Hi Marta,

For your transmission measurement through the lightly doped silicon wafer up to 1000 K, buy the 1550 nm laser (0.80 eV), not the 1240 nm one (1.00 eV). A test at room temperature won't show you why, since both beams get through. Compare the two energies on the teal curve, then on the thick magenta one. These are model spectra with rough silicon parameters; $\alpha d$ is the absorption coefficient times the thickness, so one pass transmits $e^{-\alpha d}$.

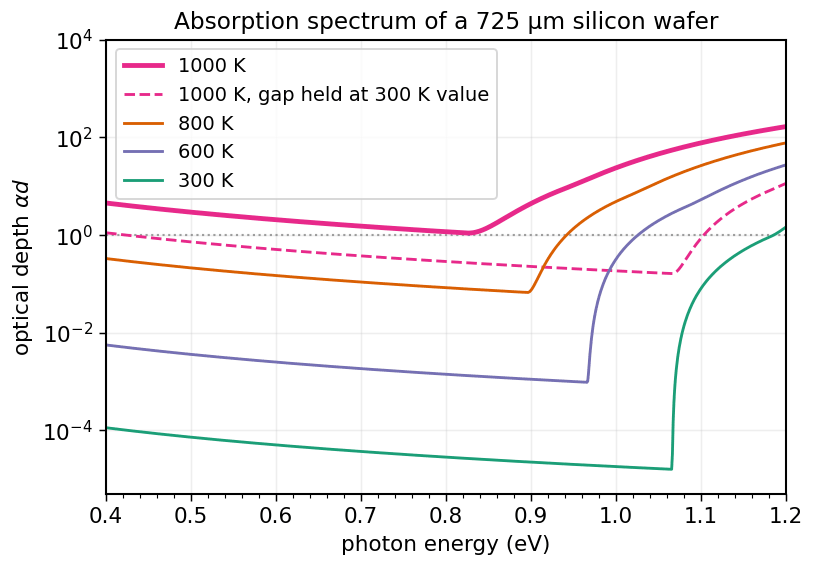

At 1.00 eV the magenta curve is above 20, which leaves less than a few billionths of the light. At 0.80 eV it is about 1.2, close to the bottom of the valley. To the left of the valley, free carriers absorb more; to the right, photons can lift electrons across the gap with help from a lattice vibration. Heating shrinks the gap, so that right-hand wall moves towards lower energy. It passes 1.00 eV well before 1000 K, but stops just short of your laser.

The shrinking gap still costs you signal at 0.80 eV. The dashed curve shows an imaginary wafer at 1000 K that keeps its room-temperature gap: there $\alpha d$ is only about 0.3. The real gap is narrower, so heat creates about four times as many electrons and holes, and these absorb your light even though its photons can't bridge the gap.

For the detector, don't rely on the plotted 1.2. With about 30% reflected at each face, it would give roughly 15% transmission. But an empirical fit to hot silicon puts the absorption at 1550 nm three to four times higher, so $\alpha d$ is more like 3.5 to 4.6. **Plan for about 1% of the incident light at 1000 K.** If your detector can't manage that, lower the maximum temperature; another wavelength won't rescue you.

Best,
Jonas